APPENDIX. DIFFUSIVITY AND DEPOSITION EDGE FROM A LEVEQUE FLUX PROFILE

Problem

Dilute trimethylaluminium in H₂ leaves an unheated flow-development section and passes over a depositing lower wall. The channel has height H = 40 mm and the mean gas velocity is U = 2 m/s. The inlet mole fraction is f = 0.01 %, and the reference state for all gas properties is 10⁵ Pa and 600 K. The aluminium flux J into the film is given at positions z on a ruler fixed to the wall. The values below were made for this exercise and rounded as data are.

z (mm) | J (cm⁻² s⁻¹)
10 | 5.86 × 10¹⁵
20 | 4.16 × 10¹⁵
30 | 3.59 × 10¹⁵
40 | 3.23 × 10¹⁵
50 | 2.93 × 10¹⁵

The fluxes have independent relative standard errors r = 1 %. The relative standard errors of U and of the inlet concentration C₀ are 1 % and 2 %, independent of each other and of the flux errors. H, z and the flux scale are taken as free of error. Find the diffusivity D and the ruler position z₀ at which deposition begins.

Premises

The flow is steady, laminar and developed, and the channel is wide enough for a two-dimensional description. U, D and C₀ are constants referred to the stated temperature and pressure; thermal expansion and thermal diffusion are left out. Axial diffusion and gas-phase reactions are also left out. Each molecule carries one Al atom and is consumed on reaching the depositing wall, so C = 0 there. The ideal-gas law gives C₀ = fp/(k_B T) = 1.21 × 10¹⁵ cm⁻³.

Flux law

Let x = z − z₀ and let y be the height above the wall. The parabolic profile with mean U is

u = 6U(y/H)(1 − y/H).

In a concentration layer thin compared with H, u ≈ 6Uy/H, and the species balance becomes

(6Uy/H) ∂C/∂x = D ∂²C/∂y².

The other conditions are C = C₀ at x = 0 and C → C₀ far outside the layer. Set C = C₀θ(η), with η = y/δ and δ³ = 3HDx/(2U). The balance reduces to

θ″ + 3η²θ′ = 0, with θ(0) = 0 and θ(∞) = 1.

Since ∫₀^∞ exp(−η³) dη = Γ(4/3), the solution has θ′ = exp(−η³)/Γ(4/3). The flux to the wall, J = D ∂C/∂y at y = 0, is therefore

J = [D C₀/Γ(4/3)] [2U/(3HDx)]^(1/3).

At fixed C₀ it varies as x^(−1/3), U^(1/3) and D^(2/3).

Inversion

The inverse cube of the flux is linear in position:

J⁻³ = s(z − z₀), s = 3H Γ(4/3)³/(2U D² C₀³).

The profile thus fixes z₀ and the product D²C₀³; the separate value of C₀ is needed to obtain D.

Write the line as sz + b, with b = −sz₀. A relative error ε in J changes J⁻³ by −3εJ⁻³ to first order, so the weights are proportional to J⁶. Minimise

Σ[1 − Jᵢ³(szᵢ + b)]².

With Sₖ = Σzᵢᵏ Jᵢ⁶, Tₖ = Σzᵢᵏ Jᵢ³ and Δ = S₀S₂ − S₁², the minimum is at

s = (S₀T₁ − S₁T₀)/Δ, b = (S₂T₀ − S₁T₁)/Δ.

Then z₀ = −b/s and D = [3H Γ(4/3)³/(2U C₀³ s)]^(1/2). The data give z₀ = 4.12 mm and D = 1.20 cm²/s before rounding to their errors.

The inverse cube of the flux, divided by its value at the first position to give (J₁/J)³, is plotted against z for the data and the weighted fit, with H = 40 mm, U = 2 m/s and f = 0.01 % held fixed. The points lie close to the straight line, whose extrapolation to zero marks the deposition edge at z₀ = 4.12 mm.

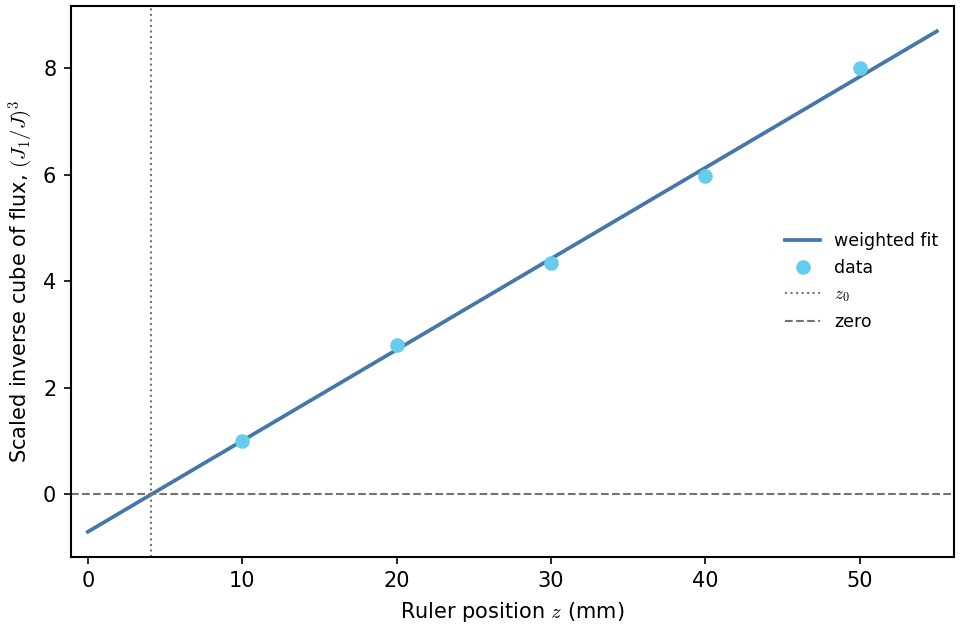

Propagation of errors

Expand about data that lie on the line. Flux errors εᵢ change each bracket in the sum by −[3εᵢ + Jᵢ³(zᵢδs + δb)]. Changes in the weights multiply zero residuals and drop out at first order. Linear least squares then gives

var s = 9r²S₀/Δ, var b = 9r²S₂/Δ, cov(s,b) = −9r²S₁/Δ.

From δz₀ = −(δb + z₀δs)/s follows

σ(z₀) = (3r/s) [(S₂ − 2z₀S₁ + z₀²S₀)/Δ]^(1/2) = 0.24 mm.

Differentiating ln D gives

δD/D = −½ δs/s − ½ δU/U − (3/2) δC₀/C₀.

The three contributions to the relative standard error of D are 1.0 % from the fluxes, 0.50 % from U and 3.0 % from C₀. Added in quadrature they give 3.2 %. The concentration contributes the most.

The flux errors also couple the two results. Their contribution to D and the error of z₀ have the correlation coefficient

ρ = (z₀S₀ − S₁)/[S₀(S₂ − 2z₀S₁ + z₀²S₀)]^(1/2) = −0.76.

An edge placed too far downstream therefore tends to accompany a diffusivity that is too small.

Consistency and result

The minimised sum divided by 9r² is 2.5; its first-order expectation is 3, for five data and two fitted parameters. At the last position δ/H = 0.14, which is the fraction y/H omitted from the velocity factor at y = δ. The standard errors below cover the stated data errors within the linear-velocity model.

D = 1.20 ± 0.04 cm²/s
z₀ = 4.1 ± 0.2 mm

Both are parameters of the constant-property model inferred from the constructed data.